## The quasi-static profile behind the storage time

### The charge-control result

Take a p–n–p switch with $i_E$ entering the emitter and $i_C$, $i_B$ leaving through the collector and base, so that $i_E=i_C+i_B$. Up to $t=0$ a constant drive $I_{B1}$ has kept it in steady saturation. At $t=0$ the base current steps to $-I_{B2}$, where $I_{B2}>0$ is a magnitude. The load holds $i_C=I_{C,sat}$ until storage ends, which is when the excess hole density at the collector edge of the base reaches zero. Changes of depletion charge are neglected.

Split the stored charge into a forward part $Q_F$ and a reverse part $Q_R$, with transit times $\tau_F,\tau_R$, common-base gains $\alpha_F,\alpha_R$ and $\beta=\alpha/(1-\alpha)$. Let the collector current follow the charges as it does in steady state:

$$i_C=\frac{Q_F}{\tau_F}-\frac{Q_R}{\alpha_R\tau_R},\qquad i_B=\frac{Q_F}{\beta_F\tau_F}+\frac{Q_R}{\beta_R\tau_R}+\frac{d(Q_F+Q_R)}{dt}.$$

With $i_C=I_{C,sat}$, the first equation gives $Q_F=\tau_F I_{C,sat}+Q_R\,\tau_F/(\alpha_R\tau_R)$. The excess charge is therefore

$$Q_x=Q_F+Q_R-\tau_F I_{C,sat}=Q_R\left(1+\frac{\tau_F}{\alpha_R\tau_R}\right),$$

and the second equation becomes

$$\frac{dQ_x}{dt}+\frac{Q_x}{\tau_S}=i_B-I_0,\qquad I_0=\frac{I_{C,sat}}{\beta_F},\qquad \tau_S=\frac{\alpha_F(\tau_F+\alpha_R\tau_R)}{1-\alpha_F\alpha_R}.$$

The initial value is $Q_x(0)=\tau_S(I_{B1}-I_0)$. For $t>0$,

$$Q_x(t)=\tau_S\left[(I_{B1}+I_{B2})e^{-t/\tau_S}-(I_{B2}+I_0)\right].$$

Setting $Q_x=0$ gives

$$t_s=\tau_S\ln\frac{I_{B1}+I_{B2}}{I_0+I_{B2}}.$$

### Where the assumption enters

The assumption examined here is that the hole profile at each instant is a sum of steady-state profiles. It fixes the relation between charge and collector current, and it identifies $Q_x=0$ with zero excess density at the collector edge.

To drop it, model the germanium alloy transistor by a one-dimensional, field-free n-type base, $0<x<W$, with the emitter edge at $x=0$. The area $A$, diffusion coefficient $D$ and hole lifetime $\tau$ are uniform, injection is low-level, and the junction currents are carried by holes. The excess density $p(x,t)$ obeys

$$\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}-\frac{p}{\tau},\qquad -qAD\,p'(0)=i_E,\qquad -qAD\,p'(W)=i_C .$$

Integration over the base gives $dQ/dt+Q/\tau=i_B$ for any profile. Let $L=\sqrt{D\tau}$ and $w=W/L$. The steady profile with $p(W)=0$ is proportional to $\sinh[(W-x)/L]$, from which

$$\tau_F=\tau(\cosh w-1),\qquad \beta_F=\frac{1}{\cosh w-1},\qquad \alpha_F=\frac{1}{\cosh w}.$$

By symmetry the reverse parameters are the same, and the formula for $\tau_S$ reduces to $\tau_S=\tau$. The equation for $Q_x=Q-\tau_FI_{C,sat}$ thus survives without the quasi-static assumption. In this model the assumption affects $t_s$ through the end condition alone.

### The collector-edge density

For constant currents the diffusion equation gives

$$qAW\,p(W)=\tau_S\frac{w}{\sinh w}\,(i_B-I_0).$$

After the step, $p$ is the steady solution for $i_B=-I_{B2}$ plus a decaying difference. This steady solution may be negative, since it is one part of a linear superposition. The difference is found by projecting the diffusion equation on $\cos(n\pi x/W)$. With $Q_n=qA\int_0^W p\cos(n\pi x/W)\,dx$,

$$\frac{dQ_n}{dt}+\lambda_nQ_n=i_E-(-1)^n i_C,\qquad \lambda_n\tau_S=1+\frac{n^2\pi^2}{w^2}.$$

The step lowers $i_E$ by $I_{B1}+I_{B2}$ and leaves $i_C$ unchanged, so the difference in mode $n$ starts at $(I_{B1}+I_{B2})/\lambda_n$ and decays as $e^{-\lambda_nt}$. Summing the cosine series at $x=W$ yields

$$\frac{qAW\,p(W,t)}{\tau_S}=(I_{B1}+I_{B2})\left[e^{-t/\tau_S}+2\sum_{n\ge1}\frac{(-1)^ne^{-\lambda_nt}}{\lambda_n\tau_S}\right]-\frac{w}{\sinh w}(I_{B2}+I_0).$$

Once the modes $n\ge1$ have decayed, $p(W,t)=0$ gives the corrected storage time

$$t_s'=\tau_S\ln\frac{I_{B1}+I_{B2}}{I_0+I_{B2}}+\Delta t,\qquad \Delta t=\tau_S\ln\frac{\sinh w}{w}.$$

For small $w$, $\ln(\sinh w/w)=w^2/6+O(w^4)$ and $1/\beta_F=w^2/2+O(w^4)$. The first correction is therefore

$$\Delta t\simeq\frac{W^2}{6D}\simeq\frac{\tau_F}{3}\simeq\frac{\tau_S}{3\beta_F}.$$

It is positive because $\sinh w>w$, and it does not depend on the drive currents. The reversed base drive acts on the profile through the hole current at the emitter edge, and the change must diffuse to the collector edge. When $Q_x=0$, the decayed-mode expression leaves $qAW\,p(W)=\tau_S(I_{B2}+I_0)(1-w/\sinh w)>0$: the collector edge is still forward biased.

The emitter edge must not empty first. The same superposition at $x=0$ has mode terms that are all positive and decreasing, so $p(0,t)$ falls throughout storage. At $t_s'$, with the higher modes decayed,

$$qAW\,p(0,t_s')=\tau_S\,w\tanh\frac{w}{2}\,(2I_{C,sat}-I_{B2}).$$

The emitter edge therefore remains forward biased if $I_{B2}<2I_{C,sat}$.

### Size for a storage constant of one microsecond

Let $\tau_S=$ 1 µs, $I_{C,sat}=$ 10 mA and $I_{B1}=$ 1 mA, with an assumed gain $\beta_F=$ 50. Then $I_0=$ 0.200 mA, and $\cosh w=1+1/\beta_F$ gives $w=$ 0.200. The correction is

$$\Delta t=\tau_S\ln(\sinh w/w),$$

which equals 6.64 ns; the first-order form $\tau_S/(3\beta_F)$ gives 6.67 ns.

| $I_{B2}$ (mA) | $t_s$ (ns) | $t_s'$ (ns) | $\Delta t/t_s$ (%) |
|---:|---:|---:|---:|
| 1 | 510.8 | 517.5 | 1.3 |
| 3 | 223.1 | 229.8 | 3.0 |
| 8 | 93.1 | 99.7 | 7.1 |

The delay is the same in each row, while its share of the storage time grows as stronger reverse drive shortens $t_s$. All three reverse currents satisfy $I_{B2}<2I_{C,sat}$.

The decay of the higher modes can be checked in the last row, where the time is shortest. Their sum alternates in sign with terms of decreasing size, so its magnitude is at most that of its first term. Relative to $e^{-t/\tau_S}$, this bound at $t_s'$ is 1.5 × 10⁻¹³. For the three cases in the table, dropping the quasi-static profile therefore adds $\Delta t$ to the charge-control storage time, with the remaining mode contribution below that bound.

When $Q_x=0$, the collector edge is still forward biased, as the hole profiles across the base show for $I_{B2}=$ 8 mA, with $I_{B1}=$ 1 mA, $I_{C,sat}=$ 10 mA, $\tau_S=$ 1 µs and $\beta_F=$ 50, the higher modes having decayed. At $t_s$ the diffusion profile holds the same charge as the quasi-static one, but it is lower at the emitter edge and higher at the collector edge. Its density at the collector edge reaches zero only at $t_s'$.

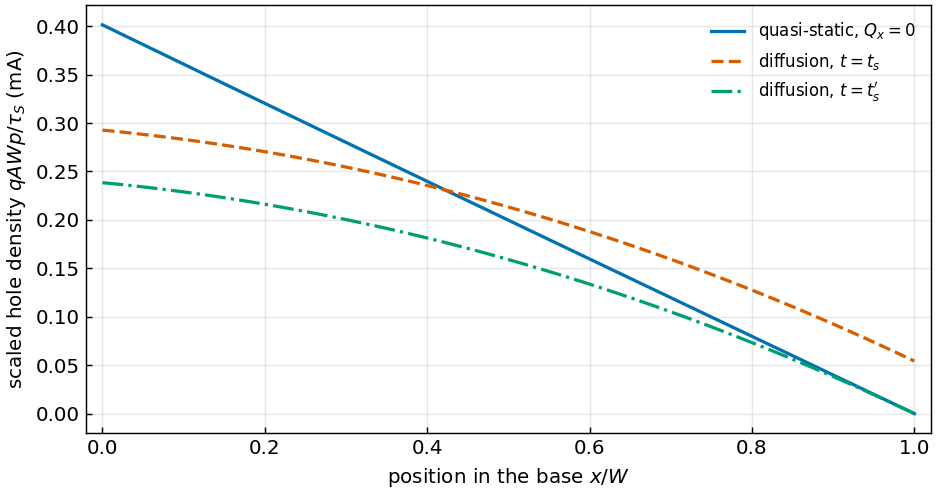

